# Prediction: the same three grids for He⁺

Suppose you can afford a fixed number of pivots for the ground state of hydrogen. The radial equation is put on a uniform grid out to 120 bohr, and bisection traps the lowest level. Each halving of the energy interval takes one elimination pass, with one pivot per grid point. The vertical axis gives the distance from the exact energy, −0.5 hartree, to the farther end of the interval.

Each grid has its own range of budgets in which its curve is lowest. Find the two handovers, black to red and red to blue. At each, a finer grid that is still descending passes below a coarser one that has gone flat.

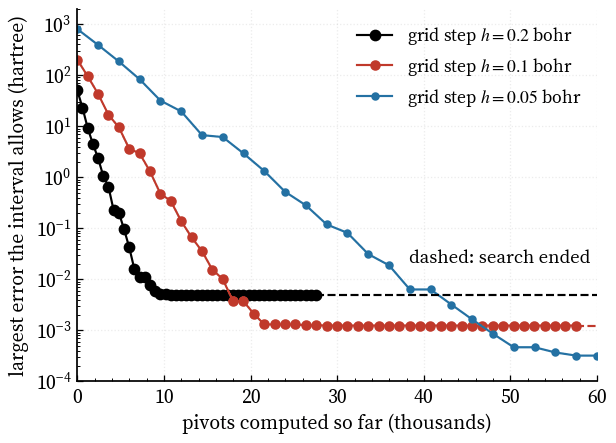

**Now change the nuclear charge from $Z=1$ to $Z=2$, keeping the grids and the box.**

The descents should hardly move. Their slope is set by the number of grid points, and the starting interval by the kinetic term, about $2/h^2$.

The plateaus will move. From black to red, $h$ halves and the plateau drops about fourfold, so the grid error goes as $h^2$. For a Coulomb well, lengths scale as $1/Z$ and energies as $Z^2$, so the error must go as $Z^2(hZ)^2 = h^2Z^4$. Doubling $Z$ lifts every plateau about 16-fold, which puts the new blue plateau almost exactly where the black one is now.

A factor of 16 is four halvings, so each finer grid wins four passes earlier:

- **Black to red:** $4\times1199\approx4800$ pivots earlier, near 13 thousand.
- **Red to blue:** $4\times2399\approx9600$ pivots earlier, near 37 thousand.

Both positions are uncertain by about one pass, because the interval closes in unevenly.

The prediction, then, is that $h=0.2$ bohr remains the best choice for small budgets, but over a shorter range. The middle grid's range also shrinks, by about 4800 pivots, and $h=0.05$ bohr gains what the other two lose.